We computed the interaction energy $U(r)$ of two like elementary charges in a polarizable sheet of zero thickness, using a linear, static model with screening length $r_0=41.5$ Å in vacuum. Figure 1 shows how far two simple laws depart from $U$. The Coulomb law lies above $U$ and the logarithmic law below it, so $U$ can be recovered from either error curve.

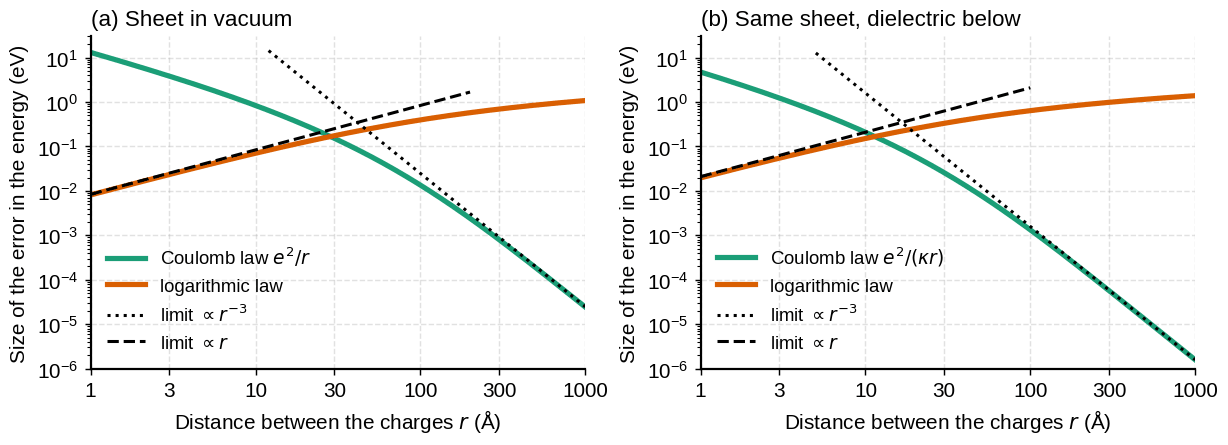

**Figure 1.** Absolute errors of the Coulomb law (teal) and the logarithmic law $(e^2/r_0)[\ln(2r_0/\kappa r)-0.577]$ (orange), relative to the full model energy. (a) Sheet in vacuum, $\kappa=1$. (b) Same sheet on a dielectric half-space of constant 4, with vacuum above, $\kappa=2.5$. Black lines: leading error of the Coulomb law at large $r$ (dotted) and of the logarithmic law at small $r$ (dashed). At separations comparable to or below the thickness of a real layer, the curves describe only the ideal sheet.

Where the solid curves cross, $U$ is the mean of the two laws. In vacuum this happens near 28 Å, where $e^2/r=14.4/28\approx0.51$ eV. Subtracting the height of the crossing leaves $U\approx0.34$ eV, so each law is wrong by about half the true energy at the point where they are equally good.

The dielectric moves the crossing to smaller $r$ but leaves its height unchanged. This follows from $U=(e^2/r_0)\,F(\kappa r/r_0)$, with the same function $F$ in both panels: a given energy is reached at a distance shorter by the factor $\kappa$. The ratio of the two crossing distances therefore measures $\kappa$. At a fixed separation, by contrast, the energy falls. At 28 Å in (b), $e^2/(\kappa r)\approx0.21$ eV; subtracting the teal error there leaves about half the vacuum value, although the Coulomb term alone has dropped by a factor of 2.5.